Effective adatom diffusion across alternating dimer domains on Si(001)

A single-stepped Si(001) surface is modelled as parallel straight steps separating terraces of equal width w. The dimer rows turn by a right angle from each terrace to the next, so 2×1 and 1×2 domains alternate. The x axis runs across the steps and the y axis along them. On terraces of type P the rows are perpendicular to the steps; on type Q they are parallel to them.

The model takes a diffusivity D_f along the dimer rows and a smaller one, D_s, across them. Adatoms are dilute and do not interact. Their number is conserved: there is no deposition, desorption or capture at steps or islands. The steps do not move. The density c counts adatoms per area, and the flux J counts adatoms per length and time, positive along the positive axis.

Problem 1. Local laws

Write Fick's law on each terrace type and find the conditions that join the terraces at a transparent step.

Solution. The rows lie along x on P and along y on Q, so the diffusion tensor is diagonal in these axes:

P: J_x = −D_f ∂c/∂x, J_y = −D_s ∂c/∂y
Q: J_x = −D_s ∂c/∂x, J_y = −D_f ∂c/∂y

Conservation makes J_x continuous at a step, since no adatoms are stored or lost there. A transparent step offers no resistance, so the chemical potential is continuous as well. For dilute adatoms it is

μ = k_B T ln(c/c_eq) + constant,

with the same constant on both sides and c_eq the equilibrium density of the terrace. Equal binding energies, taken together with equal site densities and vibrational factors, give both terrace types the same c_eq. Hence c is continuous too.

Problem 2. Transport across the steps

A steady flux J_x crosses many terraces, with no density variation along y. Find the effective diffusivity D_x that links J_x to the density gradient averaged over one P–Q pair.

Solution. In the steady state J_x is the same on every terrace. The density falls by J_x w/D_f across P and by J_x w/D_s across Q. Continuity of c means that the steps add no further drop. Over the pair, of length 2w, the average gradient is therefore

−(J_x/2)(1/D_f + 1/D_s).

Setting J_x = −D_x × (average gradient) gives

D_x = 2 D_f D_s/(D_f + D_s).

This is the harmonic mean. The terraces act as resistors in series, and the slow terrace takes the fraction D_f/(D_f + D_s) of the density drop.

Problem 3. Transport along the steps

Now impose a steady density c = c₀ + G y. Find the effective diffusivity D_y that links the flux averaged over one pair to G.

Solution. The imposed density satisfies every local law: it is continuous at the steps, it gives J_x = 0 everywhere, and J_y does not change along y. The flux is −D_s G on P and −D_f G on Q. With equal widths its average is −(D_f + D_s)G/2, so

D_y = (D_f + D_s)/2.

This is the arithmetic mean. The terraces act as resistors in parallel.

Problem 4. The tensor and its anisotropy

Combine the two results for a gradient in any direction. How anisotropic is the stepped surface?

Solution. The diffusion equation is linear, so the steady solutions of Problems 2 and 3 can be added. With g_x and g_y the components of the average gradient, the average flux is

J_x = −D_x g_x, J_y = −D_y g_y.

The effective tensor is diagonal in the step axes. Its anisotropy is

D_y/D_x = (D_f + D_s)²/(4 D_f D_s) = 1 + (D_f − D_s)²/(4 D_f D_s).

For D_f ≠ D_s this exceeds 1, so effective diffusion is faster along the steps than across them, although each direction contains equal widths of fast and slow terrace. The product is unchanged by the averaging: D_x D_y = D_f D_s.

If the average gradient makes an angle θ with the x axis, the average flux lies along a line at angle φ, where

tan φ = (D_y/D_x) tan θ.

For 0 < θ < π/2 the flux line is thus turned towards the steps.

Problem 5. How long must a density ripple be?

A density ripple of wavenumber k decays by diffusion. Find its slowest decay rate for k across the steps and for k along them, including the first correction in kw to the effective tensor.

Solution, ripple across the steps. Let the density vary as e^(−λt). On a terrace with diffusivity D along x,

D c″ = −λc.

The pair (c, D c′) is continuous at the steps. Crossing a terrace multiplies it by the matrix with rows

[cos u, w sin u/(D u)]
[−D u sin u/w, cos u]

where u = w√(λ/D). Each matrix has determinant 1. A ripple of wavenumber k gains the phase 2kw over a pair, so the product of the two matrices has eigenvalues e^(±2ikw) and trace 2 cos(2kw). Write a = λw²/D_f and b = λw²/D_s. Half the trace then gives

cos√a cos√b − [(a + b)/(2√(ab))] sin√a sin√b = cos(2kw).

Expanding the left side to second order in a and b, and the right side to fourth order in kw:

1 − (a + b) + (a + b)²/8 + ab/6 = 1 − 2(kw)² + (2/3)(kw)⁴.

At lowest order a + b = 2(kw)². Also, ab/(a + b)² = D_x/(4D_y). Inserting both in the second-order terms gives

a + b = 2(kw)² − (1/6)(1 − D_x/D_y)(kw)⁴.

Since a + b = 2λw²/D_x,

λ = D_x k² [1 − (kw)²(1 − D_x/D_y)/12].

Solution, ripple along the steps. Put c = f(x) cos(ky) e^(−Λt). Then

P: D_f f″ = −(Λ − D_s k²) f
Q: D_s f″ = (D_f k² − Λ) f

The slowest mode has the period of the terrace pair, has no zeros and is symmetric about each terrace centre. Integrating these equations over a pair shows that Λ is an average of D_s k² and D_f k² with positive weights, so it lies between them. Measured from the terrace centres, f is therefore proportional to cos(αx) on P and to cosh(βx) on Q, with

D_f α² = Λ − D_s k², D_s β² = D_f k² − Λ.

Continuity of f and J_x at the step gives

D_f α tan(αw/2) = D_s β tanh(βw/2).

For small arguments, tan u = u + u³/3 and tanh u = u − u³/3 to the order needed. Hence

D_f α²(1 + α²w²/12) = D_s β²(1 − β²w²/12),

which rearranges to

2Λ = (D_f + D_s)k² − (w²/12)(D_f α⁴ + D_s β⁴).

At lowest order Λ = D_y k², so D_f α² and D_s β² both equal (D_f − D_s)k²/2. The last bracket becomes (D_f − D_s)²k⁴/(2D_x). With (D_f − D_s)² = 4D_y(D_y − D_x),

Λ = D_y k² [1 − (kw)²(D_y/D_x − 1)/12].

Both rates approach those of the effective tensor as kw → 0, but the corrections differ. The correction along the steps is larger by the factor D_y/D_x. For strong anisotropy it is therefore not enough that the ripple be long compared with w. The condition along the steps is

(kw)²(D_y/D_x − 1)/12 ≪ 1.

The reason is visible in Q: the density must equalise across a slow terrace while adatoms run quickly along it.

Problem 6. Silicon adatoms on a single-stepped Si(001) model surface

The substrate is at 800 K, the terraces are 50 nm wide and a density ripple has a wavelength of 5000 nm. Assume D = D₀ exp(−E/(k_B T)), with an assumed prefactor D₀ = 0.001 cm²/s for both directions and assumed barriers of 0.6 eV along the dimer rows and 0.9 eV across them. Find the effective tensor, the flux direction for equal gradient components, and the ripple lifetimes.

Solution. The local diffusivities are

D_f = 1.66 × 10⁻⁷ cm²/s
D_s = 2.14 × 10⁻⁹ cm²/s

The harmonic and arithmetic means are

D_x = 2 D_f D_s/(D_f + D_s) = 4.22 × 10⁻⁹ cm²/s across the steps
D_y = (D_f + D_s)/2 = 8.41 × 10⁻⁸ cm²/s along the steps

Their ratio is D_y/D_x = 19.9. For equal positive gradient components, tan θ = 1, and the flux line makes an angle of 87.1° with the x axis. In steady transport across the steps, the slow terraces take 98.7 % of the density drop.

For the ripple, k = 2π/wavelength and kw = 0.0628. The correction formulas of Problem 5 lower the decay rate by 0.031 % across the steps and by 0.62 % along them. Solving the two full matching conditions numerically gives reductions of 0.031 % and 0.62 %. Both are below 1 %, so the effective tensor gives both decay rates to that accuracy within the model.

The ripple wavelength is varied at T = 800 K and w = 50 nm, with the assumed barriers and prefactor unchanged, and each decay rate is divided by its effective-tensor value, D_x k² or D_y k². As the ripple shortens, the rate along the steps falls far below the effective-tensor value, while the rate across them stays close to it. At the shortest wavelengths shown, the first correction overstates the reduction along the steps.

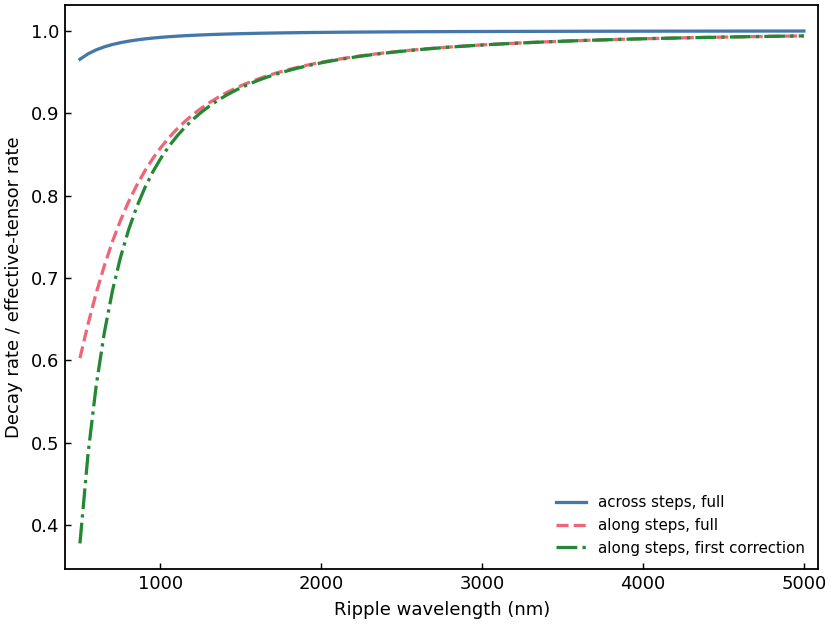

The lifetimes, meaning the times for the amplitude to fall by a factor e, follow from the numerical rates:

ripple varying across the steps: 1.50 s
ripple varying along the steps: 0.0758 s

Using the arithmetic mean in both directions would make the effective-tensor lifetime across the steps too short by the factor D_y/D_x = 19.9. These values belong to the model with its assumed barriers and prefactor. For the stated premises, the effective tensor in the step axes is

D_eff = diag[2 D_f D_s/(D_f + D_s), (D_f + D_s)/2].